Dear colleague,

Two spin-resolved densities of a two-dimensional electron gas fix its Rashba parameter, and the nodes in your beating quantum oscillations fix the difference of those densities. Both relations are derived below, the second with its field dependence, and then applied to a model AlGaN/GaN channel.

## Premises and conventions

1. The electrons have charge $-e$ and a constant effective mass $m$. At zero field

$$H=\frac{\hbar^2k^2}{2m}+\alpha\,(\sigma_xk_y-\sigma_yk_x),\qquad \alpha>0 .$$

2. At zero field and zero temperature the states are filled up to $E_F>0$. The densities $n_-$ and $n_+$ belong to the lower and upper spin branch at zero field, with $n=n_-+n_+$ and $\Delta n=n_--n_+$.
3. A magnetic field $B>0$ points along $+z$. The Zeeman term is set to zero, and $E_F$ keeps its zero-field value.
4. The oscillating signal is the sum of the fundamental harmonics of the two spin ladders in the density of states, with equal amplitudes. A node is a field at which they cancel.

## From densities to the Rashba parameter

The Pauli matrices anticommute and square to one, so

$$(\sigma_xk_y-\sigma_yk_x)^2=k_x^2+k_y^2=k^2 .$$

The matrix in brackets is traceless, so its eigenvalues are $+k$ and $-k$. The branches are therefore

$$E_\pm(k)=\frac{\hbar^2k^2}{2m}\pm\alpha k ,$$

and the splitting at fixed $k$ is $2\alpha k$.

For $E_F>0$ each equation $E_\pm(k)=E_F$ has one positive root $k_\pm$, because the product of its two roots, $-2mE_F/\hbar^2$, is negative. Each branch fills the disc $k<k_\pm$. With one state per area $(2\pi)^2$ of $k$-space, per unit sample area,

$$n_\pm=\frac{\pi k_\pm^2}{(2\pi)^2}=\frac{k_\pm^2}{4\pi},\qquad k_\pm=2\sqrt{\pi n_\pm}.$$

Both branches end at the same Fermi energy. Equating $E_-(k_-)$ and $E_+(k_+)$ gives

$$\frac{\hbar^2}{2m}(k_-^2-k_+^2)=\alpha(k_-+k_+).$$

Division by $k_-+k_+$ leaves $k_--k_+=2m\alpha/\hbar^2$. Inserting the densities yields the first result:

$$\boxed{\;\alpha=\frac{\hbar^2}{m}\sqrt{\pi}\,\bigl(\sqrt{n_-}-\sqrt{n_+}\bigr)\;}$$

If you know $n$ and $\Delta n$, use $n_\mp=(n\pm\Delta n)/2$.

## Landau levels

In the field, $\mathbf k$ becomes $\mathbf K=(\mathbf p+e\mathbf A)/\hbar$. With $l^2=\hbar/(eB)$, its components obey $[K_x,K_y]=-i/l^2$. Define

$$a=\frac{l}{\sqrt2}(K_x-iK_y),\qquad [a,a^\dagger]=1,\qquad K^2=\frac{2}{l^2}\left(a^\dagger a+\tfrac12\right).$$

The upper right element of the Rashba matrix is $K_y+iK_x=i\sqrt2\,a/l$, and the lower left one is its adjoint. Let $\omega_c=eB/m$, $k_R=m\alpha/\hbar^2$ and $\kappa=k_R^2l^2$. Since $\hbar\omega_c=\hbar^2/(ml^2)$,

$$\frac{H}{\hbar\omega_c}=a^\dagger a+\frac12+\sqrt{2\kappa}\begin{pmatrix}0&ia\\-ia^\dagger&0\end{pmatrix}.$$

The coupling connects $|N-1,\uparrow\rangle$ with $|N,\downarrow\rangle$ for $N\ge1$. In this pair of states the Hamiltonian is

$$\begin{pmatrix}N-\tfrac12&i\sqrt{2\kappa N}\\-i\sqrt{2\kappa N}&N+\tfrac12\end{pmatrix},$$

with eigenvalues

$$\varepsilon_N^{\pm}=N\pm\sqrt{\tfrac14+2\kappa N}.$$

The state $|0,\downarrow\rangle$ has no partner and lies at $\varepsilon=\tfrac12$.

## Level numbers at the Fermi energy

Set $\varepsilon=E_F/(\hbar\omega_c)$ and treat $N$ as continuous. Squaring the level equation gives

$$N^2-2(\varepsilon+\kappa)N+\varepsilon^2-\tfrac14=0,$$

and hence

$$N_\mp=\varepsilon+\kappa\pm S,\qquad S=\sqrt{2\varepsilon\kappa+\kappa^2+\tfrac14}.$$

Since $S>\kappa$, we have $N_--\varepsilon=S+\kappa>0$ and $\varepsilon-N_+=S-\kappa>0$. Thus $N_-$ belongs to the lower-sign ladder and $N_+$ to the upper-sign ladder. A level of ladder $s$ crosses the Fermi energy when $N_s$ is an integer.

The derivatives $dN_\mp/d\varepsilon=1\pm\kappa/S$ are positive, so each ladder contributes a sum of delta functions at integer $N_s$, multiplied by a positive factor. For $N_+>1$ the missing levels below $N=1$ do not affect this sum near the Fermi energy. Poisson's formula

$$\sum_N\delta(N_s-N)=1+2\sum_{p\ge1}\cos(2\pi pN_s)$$

then gives the fundamental $\cos(2\pi N_s)$.

## The node condition

By premise 4 the signal is proportional to

$$\cos2\pi N_-+\cos2\pi N_+=2\cos[\pi(N_--N_+)]\cos[\pi(N_-+N_+)].$$

The first cosine on the right is the beat factor. It vanishes when $N_--N_+=2S$ is a half-integer.

To express $2S$ through the densities, solve the zero-field Fermi equations:

$$k_\mp=\sqrt{k_R^2+2mE_F/\hbar^2}\pm k_R .$$

Because $2mE_Fl^2/\hbar^2=2\varepsilon$, the difference of squares is

$$\frac{l^2}{2}(k_-^2-k_+^2)=2\sqrt{\kappa(\kappa+2\varepsilon)} .$$

The left side also equals $2\pi l^2\Delta n$. Call this quantity $x$:

$$x=\frac{h\,\Delta n}{eB},\qquad (N_--N_+)^2=4S^2=x^2+1 .$$

Setting $N_--N_+=j+\tfrac12$ gives nodes at

$$\boxed{\;\frac{1}{B_j}=\frac{e}{h\,\Delta n}\,x_j,\qquad x_j=\sqrt{\left(j+\tfrac12\right)^2-1},\qquad j=1,2,3,\dots\;}$$

The value $j=0$ is absent because it would make $x_j^2$ negative.

The full level-number difference $\sqrt{x^2+1}$ starts at 1 and never meets the value $1/2$ that a node with $j=0$ would need. It is plotted against $x=h\,\Delta n/(eB)$ at zero Zeeman splitting, together with its low-field limit $x$; the horizontal lines mark the half-integers for $j=0$, 1 and 2. The full curve reaches $3/2$ and $5/2$ at smaller $x$ than the limiting line does, and the gap between the two narrows as $x$ grows.

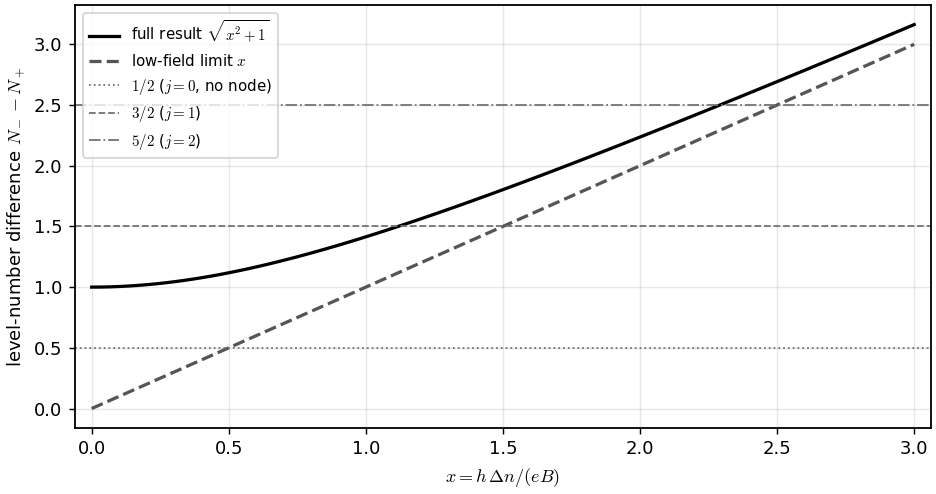

The spacing of adjacent nodes follows from a difference of squares:

$$x_{j+1}-x_j=\frac{2j+2}{x_{j+1}+x_j}.$$

Since $x_j<j+\tfrac12$, the denominator is smaller than $2j+2$, and the spacing exceeds one. For $j\to\infty$ it tends to one. At zero Zeeman splitting the low-field limit is therefore

$$\frac1{B_{j+1}}-\frac1{B_j}\;\longrightarrow\;\frac{e}{h\,(n_--n_+)} .$$

If you apply this limiting spacing to two nodes at finite $j$, you obtain too small a $\Delta n$. The boxed formula removes that error once $j$ is known.

The ratio of adjacent node fields supplies the index without knowledge of $\Delta n$:

$$\left(\frac{B_j}{B_{j+1}}\right)^2=\frac{x_{j+1}^2}{x_j^2}=1+\frac{3/2}{j-1/2}+\frac{1/2}{j+3/2}.$$

Both fractions fall as $j$ grows, so each ratio belongs to one index.

## A model AlGaN/GaN channel

Take a total density of 5 × 10¹² cm⁻² and an assumed effective mass of 0.2 electron masses. Let two adjacent nodes, invented for this exercise, lie at 0.507 T and 0.346 T.

**Index.** The field ratio is 1.465. The formula gives 2.049 for $j=1$, 1.464 for $j=2$ and 1.308 for $j=3$. The closest is $j=2$, so the nodes are $j=2$ and $j=3$.

**Density difference.** From $\Delta n=(e/h)\,x_jB_j$ the two nodes give 2.809 × 10¹⁰ cm⁻² and 2.806 × 10¹⁰ cm⁻². Their mean is $\Delta n=$ 2.81 × 10¹⁰ cm⁻².

**Spin-resolved densities.** With the total density this gives $n_-=$ 2.5140 × 10¹² cm⁻² and $n_+=$ 2.4860 × 10¹² cm⁻².

**Rashba parameter.** The first boxed result yields

$\alpha=$ **0.600 meV nm**.

The limiting spacing, applied to the same two nodes, would have given 0.563 meV nm.

As a check, insert this $\alpha$ and the corresponding $E_F$ into the Landau-level equations. At the two node fields $N_--N_+$ is 2.499 and 3.502, to be compared with $5/2$ and $7/2$. The value of $\alpha$ belongs to this model channel, since it scales as the inverse of the assumed mass.